# Negative-ion survival beyond the image-shifted level crossing

**Claim.** A negative ion leaves a metallic surface with constant normal speed $v$. Its affinity level is filled up to the distance $z_c$ where it crosses the Fermi level. With electron affinity $A$, work function $\phi>A$ and level half-width $\Delta_0e^{-\gamma z}$, the ion survives with probability

$$P=\exp\!\left[-\frac{2\Delta_0}{\hbar\gamma v}\,e^{-\gamma z_c}\right],\qquad z_c=\frac{e^2}{16\pi\varepsilon_0(\phi-A)} .$$

## 1. Conventions and premises

- $e>0$ is the elementary charge. Energies of the electron are counted from the vacuum level, so the Fermi level is $E_F=-\phi$.
- $z$ is the distance from the image plane, positive outside the solid.
- $\Delta$ is the half-width at half maximum of the level. The full width is $2\Delta$.

Premises:

1. **Metallic surface.** The solid responds to the outside charge as a perfect conductor with a plane surface. Caesiated Si is treated in this way.
2. **One orbital.** The affinity level is a single orbital that holds one electron. Spin and orbital degeneracy factors are left out.
3. **Wide band.** The orbital couples to a continuum of metal states. The coupling strength per unit energy does not depend on energy.
4. **Width law.** $\Delta(z)=\Delta_0e^{-\gamma z}$ for $z\ge z_c$, with $\gamma>0$.
5. **Filled start.** The level is occupied with probability 1 at $z_c$.
6. **Empty final states.** The metal is at zero temperature. Beyond $z_c$ the metal states that receive the electron are taken as empty, and no metal electron refills the level.
7. **Straight motion.** $z(t)=z_c+vt$ with constant $v>0$. Motion parallel to the surface does not change the occupation.

## 2. Where the level crosses the Fermi level

The ion has charge $-e$ at distance $z$. Its image has charge $+e$ at $-z$. Their separation is $2z$, so the ion is attracted with force

$$F(z)=\frac{e^2}{4\pi\varepsilon_0(2z)^2}=\frac{e^2}{16\pi\varepsilon_0z^2}.$$

The potential energy, set to zero at infinity, is minus the work needed to remove the ion:

$$U(z)=-\int_z^\infty F(s)\,ds=-\frac{e^2}{16\pi\varepsilon_0z}.$$

The neutral atom has no such term. The affinity level is the energy of the ion minus that of the neutral atom, hence

$$E_a(z)=-A-\frac{e^2}{16\pi\varepsilon_0z}.$$

This rises steadily with $z$ towards $-A$. Since $-\phi<-A$, it meets $E_F$ once. Setting $E_a(z_c)=-\phi$ gives

$$\frac{e^2}{16\pi\varepsilon_0z_c}=\phi-A\quad\Longrightarrow\quad z_c=\frac{e^2}{16\pi\varepsilon_0(\phi-A)} .$$

Relative to the Fermi level,

$$E_a(z)-E_F=(\phi-A)\left(1-\frac{z_c}{z}\right).$$

The level lies below $E_F$ for $z<z_c$ and above it for $z>z_c$. Loss of the electron is therefore counted from $z_c$ outwards.

## 3. Loss rate from the half-width

Let $a(t)$ be the amplitude of the electron on the ion and $c_k(t)$ its amplitude in metal state $k$ of energy $\varepsilon_k$. Start the clock at the crossing: $|a(0)|=1$, $c_k(0)=0$. Write the coupling as $V_ku(t)$, where the real factor $u$ carries the dependence on distance. The Schrödinger equation reads

$$i\hbar\dot a=E_a a+u\sum_kV_kc_k,\qquad i\hbar\dot c_k=\varepsilon_kc_k+uV_k^*a .$$

**Eliminate the metal.** The second equation integrates to

$$c_k(t)=-\frac{i}{\hbar}V_k^*\int_0^tu(t')a(t')e^{-i\varepsilon_k(t-t')/\hbar}\,dt' .$$

Insertion into the first gives

$$\dot a=-\frac{i}{\hbar}E_aa-\frac{u(t)}{\hbar^2}\int_0^tu(t')a(t')\,K(t-t')\,dt',\qquad K(\tau)=\sum_k|V_k|^2e^{-i\varepsilon_k\tau/\hbar}.$$

**Use the wide band.** Premise 3 says $\sum_k|V_k|^2\delta(\varepsilon-\varepsilon_k)=G/\pi$ with constant $G$. For a band from $-W$ to $W$,

$$K(\tau)=\frac{G}{\pi}\int_{-W}^{W}e^{-i\varepsilon\tau/\hbar}\,d\varepsilon=\frac{2\hbar G}{\pi}\,\frac{\sin(W\tau/\hbar)}{\tau}.$$

As $W\to\infty$ this kernel concentrates at $\tau=0$. The memory integral covers $\tau>0$, where the weight is

$$\int_0^\infty K(\tau)\,d\tau=\frac{2\hbar G}{\pi}\cdot\frac{\pi}{2}=\hbar G .$$

Thus the memory integral tends to $\hbar G\,u(t)a(t)$. With $\Delta(t)=Gu(t)^2$,

$$\dot a=-\frac{i}{\hbar}E_aa-\frac{\Delta}{\hbar}a .$$

**Take the probability.** Let $n=|a|^2$. The real energy $E_a$ changes the phase of $a$ and drops out:

$$\dot n=a^*\dot a+a\dot a^*=-\frac{2\Delta}{\hbar}\,n .$$

**Identify $\Delta$.** At fixed distance $a(t)=e^{-iE_at/\hbar-\Delta t/\hbar}$. The line shape is

$$\frac{1}{\pi\hbar}\,\mathrm{Re}\int_0^\infty a(t)e^{iEt/\hbar}\,dt=\frac{1}{\pi}\,\frac{\Delta}{(E-E_a)^2+\Delta^2}.$$

It falls to half its peak at $|E-E_a|=\Delta$. So $\Delta$ is the half-width, and the loss rate is the full width divided by $\hbar$.

**Check by the norm.** At fixed distance take $u=1$, so $G=\Delta$, and put $x=\varepsilon-E_a$. The probability found in the metal is

$$\sum_k|c_k|^2=\frac{\Delta}{\pi}\int_{-\infty}^{\infty}\frac{1+e^{-2\Delta t/\hbar}-2e^{-\Delta t/\hbar}\cos(xt/\hbar)}{x^2+\Delta^2}\,dx=1-e^{-2\Delta t/\hbar}.$$

This is what the ion has lost, and it confirms the factor 2 in the rate.

## 4. Survival along the trajectory

With $dz=v\,dt$ and premise 4,

$$\frac{dn}{dz}=-\frac{2\Delta_0}{\hbar v}e^{-\gamma z}\,n,\qquad n(z_c)=1 .$$

Separate the variables and integrate from $z_c$ to $z$:

$$\ln n(z)=-\frac{2\Delta_0}{\hbar\gamma v}\left(e^{-\gamma z_c}-e^{-\gamma z}\right).$$

As $z\to\infty$ the second exponential vanishes. The survival probability $P=n(\infty)$ is

$$\boxed{P=\exp\!\left[-\frac{2\Delta_0}{\hbar\gamma v}\exp\!\left(-\frac{\gamma e^2}{16\pi\varepsilon_0(\phi-A)}\right)\right]}$$

## 5. Consequences

**Energy and angle.** Collect the surface quantities in one speed:

$$P=e^{-v_0/v},\qquad v_0=\frac{2\Delta_0}{\hbar\gamma}e^{-\gamma z_c}.$$

An ion of mass $M$ and kinetic energy $E$, emitted at angle $\theta$ from the normal, has $v=\sqrt{2E/M}\cos\theta$. Therefore

$$P(E,\theta)=\exp\!\left[-\frac{v_0}{\cos\theta}\sqrt{\frac{M}{2E}}\right]=P(E,0)^{1/\cos\theta}.$$

Oblique ions survive less often than normal ones of equal energy. At $\theta=60^\circ$ the normal-emission probability is squared.

**Work function.** Since $dz_c/d\phi=-z_c/(\phi-A)$,

$$\frac{d\ln P}{d\phi}=\frac{\gamma z_c}{\phi-A}\,\ln P<0 .$$

Lowering $\phi$ towards $A$ moves the crossing outwards, where the level is narrower, and $P$ tends to 1.

**Bounds for the slowing by the image force.** Let $v$ be the speed at $z_c$ and $E_n=\tfrac12Mv^2$. If the image force acts on the motion, energy conservation gives

$$\tfrac12Mv(z)^2=E_n-(\phi-A)\left(1-\frac{z_c}{z}\right).$$

The surviving ion escapes if $E_n>\phi-A$. Its speed then falls steadily from $v$ to $v_\infty=v\sqrt{1-(\phi-A)/E_n}$. The exponent contains $\int e^{-\gamma z}\,dz/v(z)$, so the survival probability with slowing lies between $e^{-v_0/v_\infty}$ and $e^{-v_0/v}$.

## 6. Illustration: Si⁻ from caesiated Si

**Inputs.** The compiled work function of polycrystalline Si is 4.82 eV (listed by Richard Tran 2019). The caesium layer is given an assumed lowering of 2.8 eV, so the model surface has $\phi=$ 2.02 eV. Further assumed parameters are:

- affinity $A=$ 1.4 eV,
- half-width prefactor $\Delta_0=$ 2 eV,
- decay constant $\gamma=$ 10 nm⁻¹.

The ion has mass 28 amu and leaves along the normal with $E_n=$ 10 eV at the crossing.

**Evaluation.**

| Quantity | Formula | Value |
|---|---|---|
| Crossing distance | $z_c=e^2/[16\pi\varepsilon_0(\phi-A)]$ | 0.581 nm |
| Half-width at crossing | $\Delta_0e^{-\gamma z_c}$ | 6.02 meV |
| Normal speed | $v=\sqrt{2E_n/M}$ | 8300 m/s |
| Characteristic speed | $v_0=(2\Delta_0/\hbar\gamma)e^{-\gamma z_c}$ | 1830 m/s |
| Exponent | $v_0/v$ | 0.220 |
| Survival probability | $P=e^{-v_0/v}$ | 0.802 |

With slowing by the image force, the bounds of section 5 are 0.7966 and 0.8023. Numerical integration with $v(z)$ gives 0.8016, between them.

The plot below shows the constant-speed $P$ against the work function for normal emission at three energies $E_n$, with $A=$ 1.4 eV, $\Delta_0=$ 2 eV, $\gamma=$ 10 nm⁻¹ and $M=$ 28 amu held fixed. Survival is nearly certain when $\phi$ is close to $A$ and drops towards zero as $\phi$ rises. Faster ions keep their electron up to larger work functions.

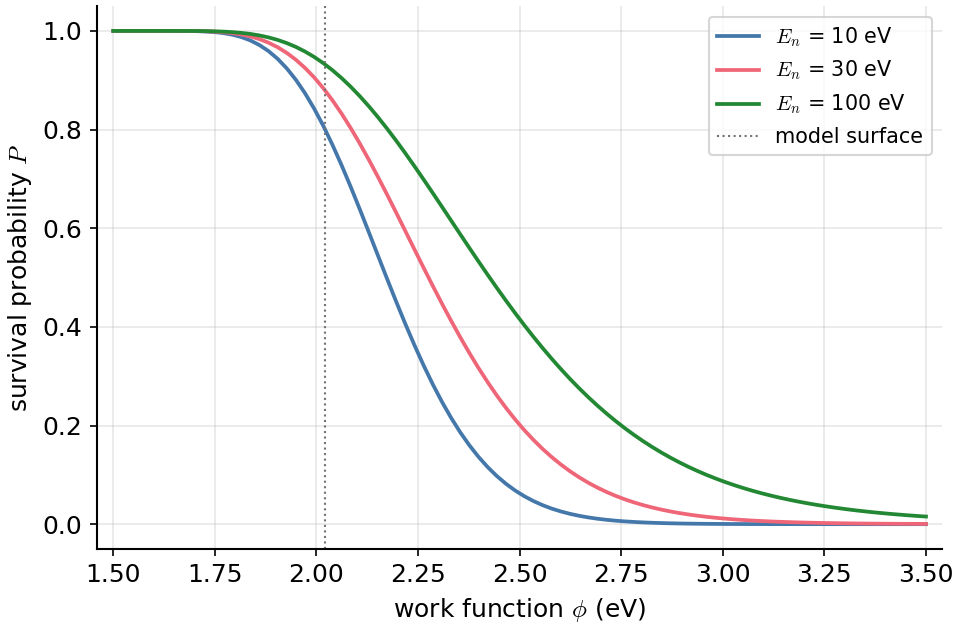

For this model surface, the constant-speed result is $P=$ 0.802.